Hi Amara,

For your room-temperature electron simulation of the dichalcogenide monolayer, use the parabolic band with an effective mass of 0.502 $m_0$, and cut it off at $q_\text{max} = 0.10$ Å⁻¹ from K. That keeps the band energy within your 10 meV tolerance. The reference is a three-band tight-binding model with nearest-neighbour hopping, for spin up. To check the cutoff, follow the solid orange curve up to the dotted line.

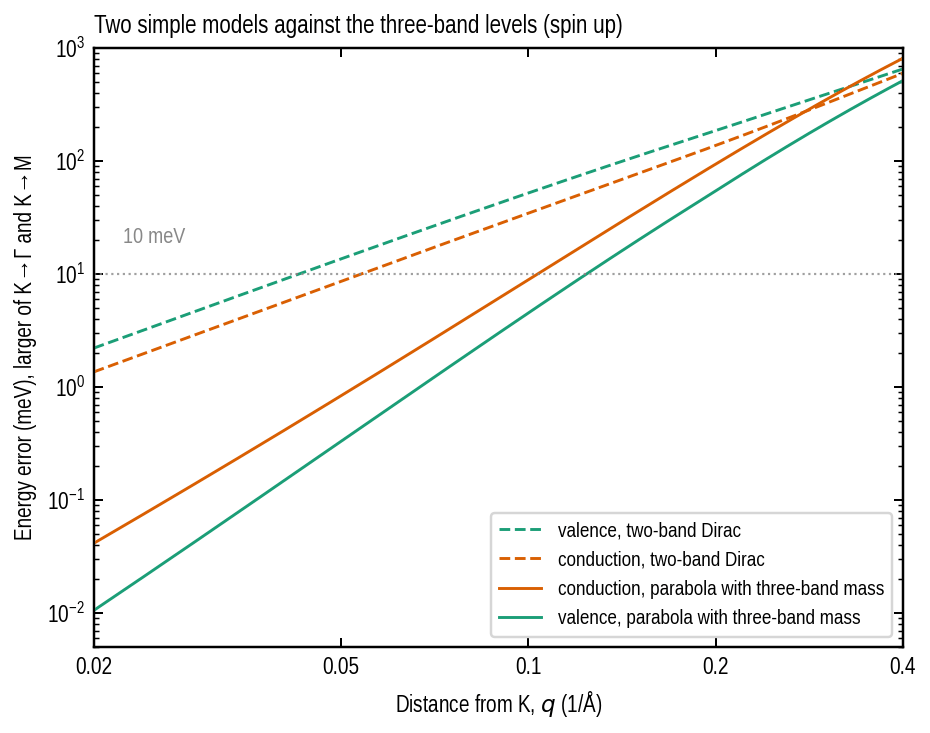

Is that window wide enough? With $\hbar^2/2m_0 = 3.81$ eV Å², the electron energy at the cutoff is

$$E = \frac{3.81}{0.502}\times 0.10^2 \approx 0.076\ \text{eV},$$

or about 2.9 $k_BT$ at 300 K. In a two-dimensional parabolic band at low density, the fraction of electrons above $E$ is $e^{-E/k_BT}$, so only about 5% of this valley's spin-up electrons lie outside.

Now find where the dashed orange curve, the two-band Dirac model, meets the same dotted line, and put that $q$ into the formula above. You will get less than one $k_BT$, with roughly two fifths of the electrons outside the window.

The Dirac model does include a departure from parabolic shape, but its starting curvature is wrong. You can see this in the slope: at small $q$, each doubling of $q$ multiplies the dashed error by about four, as a wrong mass would. In the Dirac model all the curvature comes from the coupling between the two bands, which pushes them apart by equal amounts. Electron and hole therefore get the same mass, here 0.349 $m_0$. The mass mismatch alone predicts an error at $q = 0.10$ Å⁻¹ of

$$3.81\times 0.10^2\left(\frac{1}{0.349}-\frac{1}{0.502}\right) \approx 0.033\ \text{eV},$$

which is nearly all of what the dashed orange curve shows there. Fitting the mass removes this term, and the solid curve's steeper slope comes from the higher powers of $q$ that remain.

Two things for your input file:

- **Tighter tolerance:** going from 10 to 1 meV roughly halves $q_\text{max}$, which cuts the energy window to about a quarter.
- **Other spin:** in the same valley, spin-down electrons have a mass of 0.588 $m_0$. Give them their own parabola and check their cutoff separately, since these curves cover spin up only.

If you add spin-up holes later, use 0.707 $m_0$ and take their cutoff from the solid teal curve. It gives you a little more room than the electrons have.

Best,
Mateus

Timing: a run of the calculation behind this needed 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
